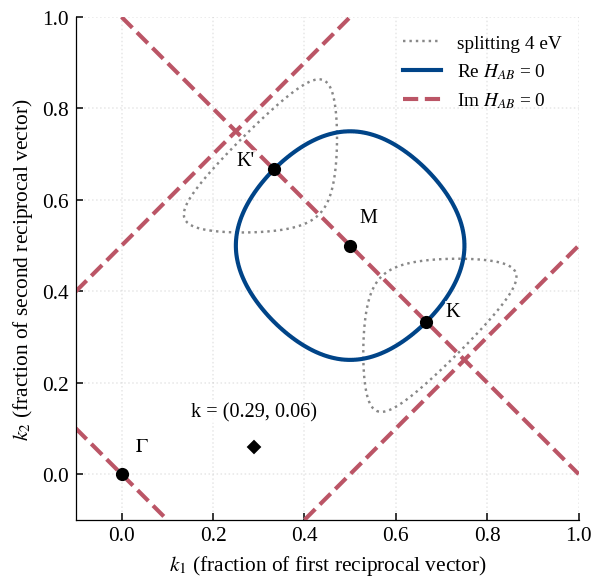

The map covers a honeycomb lattice in a tight-binding model, with one orbital on each of its two sites, A and B. The complex number $H_{AB}(\mathbf k)$ couples them. Both sites have the same energy of their own, so the two levels at a given $\mathbf k$ are split by $2|H_{AB}|$. They meet only if the real and imaginary parts vanish together: on the map, where blue crosses dashed. A crossing of two dashed lines isn't enough. Follow the blue loop once around and count its meetings with the dashed lines; those are all the degeneracies there are.

**Prediction: strengthen one of the three bonds that join each A to its B neighbours, and the degeneracies will slide towards each other, meet and vanish.**

Each bond contributes a hopping strength $t_1 = 2.44$ eV times a phase factor. Choose the bond inside the unit cell, whose phase factor is 1, and raise its strength to $t'$:

$$\mathrm{Re}\,H_{AB} = -t' - t_1(\cos 2\pi k_1 + \cos 2\pi k_2)$$

The imaginary part doesn't contain $t'$, so every dashed line stays where it is. Only the blue loop can move.

Think of $\mathrm{Re}\,H_{AB}$ as the height of a landscape. The loop is the shoreline of an island whose summit, at M, stands $2t_1 - t'$ above the water. Today that is 2.44 eV. Strengthening the bond lowers the whole landscape evenly, and the shoreline draws in around M.

Take $t' = 1.5\,t_1$. On the dashed diagonal through M the two cosines are equal, so the shore lies where

$$\cos 2\pi k_1 = -\frac{t'}{2t_1} = -0.75,$$

which gives $k_1 \approx 0.385$ and $0.615$. The degeneracies have left K and K′, but both still exist: a smaller loop around M must still cut the diagonal twice.

The dotted contours should change more visibly. At M the splitting falls to $2(2t_1 - t') = 2.44$ eV, below the 4 eV that the contour marks. The whole stretch of diagonal between the two degeneracies now lies below 4 eV, so the two separate dotted outlines should have joined into one, with M inside.

At $t' = 2t_1$ the summit just touches the water. The loop has shrunk to a point, and the two degeneracies merge at M. Beyond that there is no blue curve left to cross, and the levels stay apart at every $\mathbf k$. At $t' = 2.5\,t_1$, for example, the smallest splitting should be $2(t' - 2t_1) = 2.44$ eV, again at M.

So a modest change in one bond moves the degeneracies without removing them. Two curves that cut through each other still cross after a small shift; to lose the crossings here, the island has to drown.

Run time: the calculation behind this needed 0.01 s (wall time) on one thread of Intel Xeon at 2.6 GHz. The host was shared, so the time is rough.
